Area sum rule for the interface-state conductance peak

The result to be derived concerns a metal/oxide/silicon capacitor with interface states of density D_it:

∫ (G_p/ω) d ln ω = (π/2) q² D_it, with ω running from 0 to ∞.

Since d ln ω = dω/ω, the variable ln ω runs from −∞ to +∞. The area contains neither the capture cross-section nor the distribution of surface potential over the gate area.

1. Premises and conventions

The silicon is n-type, so electrons are the majority carriers. Small signals vary as exp(jωt). The elementary charge q is positive, and admittances are per unit gate area. D_it counts states per unit area and unit energy, so q² D_it is a capacitance per unit area. With D_it quoted per eV, the eV is converted to joules before q² D_it is evaluated.

(a) The interface states exchange electrons with the conduction band alone. Exchange with the valence band and between states is left out.

(b) The conduction-band electrons at the surface obey Boltzmann statistics and stay in equilibrium with the bulk during the signal. Hence n_s ∝ exp(qψ_s/kT), where ψ_s is the surface potential.

(c) D_it is the same at every energy and in every patch. The energy integral is taken over the whole line.

(d) The gate area consists of patches with different static ψ_s. Their silicon-side admittances are in parallel, so all patches receive the same small signal δψ.

(e) The oxide is a lossless capacitance C_ox in series with this parallel group. The depletion capacitance is also lossless, and there is no series resistance or leakage.

The measured admittance Y_m gives the silicon-side admittance Y_s through

1/Y_s = 1/Y_m − 1/(jωC_ox),

and G_p is the real part of Y_s. By premise (e), G_p comes from the interface states alone.

2. One level in one patch

Let a state at energy E have occupancy f. With capture coefficient c_n, the product of cross-section and thermal velocity, its rate equation is

df/dt = c_n [n_s (1 − f) − n₁ f].

The first term is capture and the second is emission. The density n₁ depends on the distance from the level to the band edge. The surface potential moves both together, so n₁ carries no signal.

Pause and predict: what does equilibrium say about n₁?

In equilibrium the two terms cancel, which gives n₁ = n_s (1 − f)/f. From here on, f and n_s denote equilibrium values, and δf and δn_s are the small signals. To first order,

jω δf = c_n (1 − f) δn_s − c_n (n_s + n₁) δf.

The equilibrium condition gives n_s + n₁ = n_s/f. Solving for δf,

δf = f(1 − f) (δn_s/n_s) / (1 + jωθ), where θ = f/(c_n n_s).

Premise (b) supplies δn_s/n_s = q δψ/kT. A positive δψ draws electrons into the states, and the current per state from the common node towards the bulk is jωq δf. Dividing by δψ gives the admittance per state:

y = (q²/kT) f(1 − f) · jω/(1 + jωθ).

Pause and predict: which part of jω/(1 + jωθ) dissipates power?

It is the real part. Multiplying numerator and denominator by 1 − jωθ gives ω²θ/(1 + ω²θ²). Therefore

Re(y)/ω = (q²/kT) f(1 − f) · ωθ/(1 + ω²θ²).

The last factor is a peak in ln ω. It reaches its maximum, 1/2, at ωθ = 1.

3. The area under one level's peak

Pause and predict: if θ is doubled, does the area over ln ω double, halve or stay the same?

Set x = ωθ. Because θ is a constant for the given level, dω/ω = dx/x, and

∫₀^∞ [ωθ/(1 + ω²θ²)] dω/ω = ∫₀^∞ dx/(1 + x²) = π/2.

The area stays the same. A change of θ slides the peak along the ln ω axis without changing its shape. This holds for every positive, finite θ, and it is the step that removes the capture cross-section.

4. Adding levels and patches

Describe each patch by the reduced potential

v = q(ψ_s − ψ̄_s)/kT,

where ψ̄_s is the area-averaged surface potential. Let P(v) dv be the fraction of the gate area with reduced potential between v and v + dv, so that ∫P(v) dv = 1. Parallel admittances add, hence

G_p/ω = ∫ dv P(v) ∫ dE D_it (q²/kT) f(1 − f) · ωθ/(1 + ω²θ²).

Here f and θ depend on both E and v. The capture coefficient inside θ may also depend on both.

Pause and predict: which of the three integrals should be done first?

Every factor is non-negative, so Tonelli's theorem permits any order. Doing the frequency integral first replaces the last factor by π/2, whatever θ is:

∫ (G_p/ω) d ln ω = (π/2) q² D_it ∫ dv P(v) ∫ dE f(1 − f)/kT.

For the energy integral, use the Fermi function

f = 1/{1 + exp[(E − E_F)/kT]}.

A degeneracy factor of the state would shift E by a constant, which has no effect on an integral over the whole line. Differentiation gives

−df/dE = f(1 − f)/kT.

The energy integral is therefore the total drop of f from 1 at E → −∞ to 0 at E → +∞, which equals 1. A different surface potential shifts the Fermi function along the energy axis but leaves this drop unchanged.

The remaining integral is ∫P(v) dv = 1. Thus

∫ (G_p/ω) d ln ω = (π/2) q² D_it.

This is the sum rule. Temperature has cancelled as well, because the factor 1/kT in the response is matched by the energy width of f(1 − f).

5. The shape of the curve

The area required no knowledge of the curve's shape. To see what spreading does to the height, now add the premise that c_n is the same for all states.

In one patch let τ = 1/(c_n n_s), so θ = fτ. Replacing dE f(1 − f)/kT by −df turns the energy integral into an integral over occupancy:

G_p/ω = q² D_it ∫₀¹ ωτf/(1 + ω²τ²f²) df = q² D_it · ln(1 + ω²τ²)/(2ωτ).

Define K(x) = ln(1 + x²)/(2x), with x = ωτ. Setting its derivative to zero gives

2x²/(1 + x²) = ln(1 + x²).

The positive root is x = 1.98, where K has its maximum K_max = 0.402. A single patch therefore peaks at K_max q² D_it.

Now restore the patches. By premise (b), n_s is proportional to exp(v), so τ = τ₀ exp(−v), where τ₀ belongs to v = 0. The full curve is

G_p/ω = q² D_it ∫ P(v) K(ωτ₀ exp(−v)) dv.

Pause and predict: can a spread of potentials raise the peak?

It cannot. The integral is a weighted average of values of K, and no such average exceeds K_max. A lower peak is therefore compatible with the same D_it, while the area remains (π/2) q² D_it.

6. Numerical illustration: a spread of 2 kT/q

Take a model Si/SiO₂ capacitor at 300 K with a Gaussian distribution of surface potential:

P(v) = exp[−v²/(2s²)]/[s√(2π)], with s = 2.

The standard deviation of the surface potential is skT/q = 51.7 mV.

The model's assumed parameters are:

D_it = 10¹¹ cm⁻² eV⁻¹
capture cross-section = 10⁻¹⁶ cm²
thermal velocity = 10⁷ cm/s
surface electron density at v = 0: 10¹⁴ cm⁻³

They give τ₀ = 10 µs and q² D_it = 16.0 nF/cm².

Pause and predict: which of these parameters are needed for the area?

D_it is sufficient. The sum rule gives

(π/2) q² D_it = 25.2 nF/cm².

As a check, average K over the Gaussian and integrate the resulting curve numerically over ln ω. The area is 25.2 nF/cm², in agreement with the sum rule.

The peak behaves differently:

Without spread: maximum G_p/ω = 6.45 nF/cm², at ω = 1.98 × 10⁵ s⁻¹.
With spread: maximum G_p/ω = 3.80 nF/cm², at ω = 2.43 × 10⁵ s⁻¹.

The spread makes the peak lower and broader, while the area under it on the ln ω axis stays the same. The curves show G_p/ω against ω for a single patch and for the Gaussian distribution with s = 2, both with D_it = 10¹¹ cm⁻² eV⁻¹ and τ₀ = 10 µs.

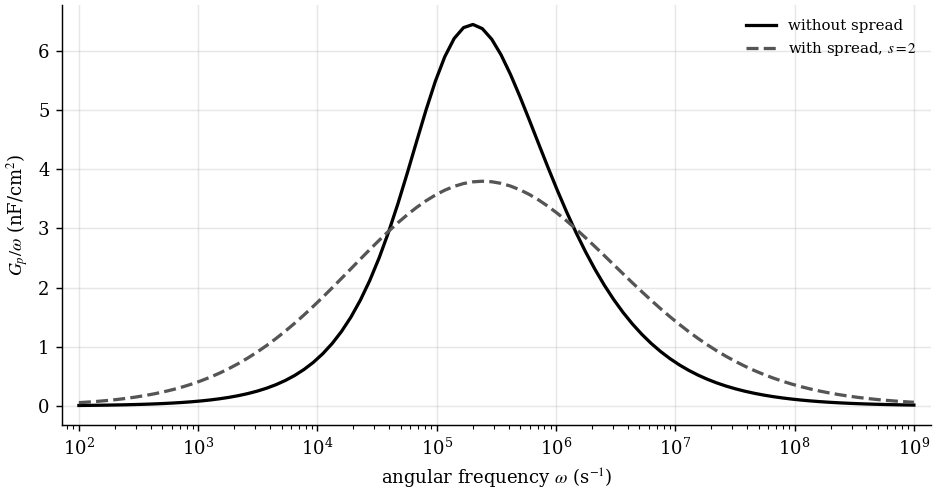

Suppose the spread curve is the available data and D_it is to be recovered from it. Dividing its maximum by q² K_max, as if there were one patch, gives 5.89 × 10¹⁰ cm⁻² eV⁻¹. This is below the density put into the model. Using the area instead,

D_it = (2/π)(area)/q² = 1.00 × 10¹¹ cm⁻² eV⁻¹,

which restores the input density without a value for s.

Last prediction: what happens if the cross-section is made one hundred times larger?

τ₀ becomes one hundred times smaller, so the whole curve moves to angular frequencies one hundred times higher. Its height and area do not change, and the recovered D_it is the same.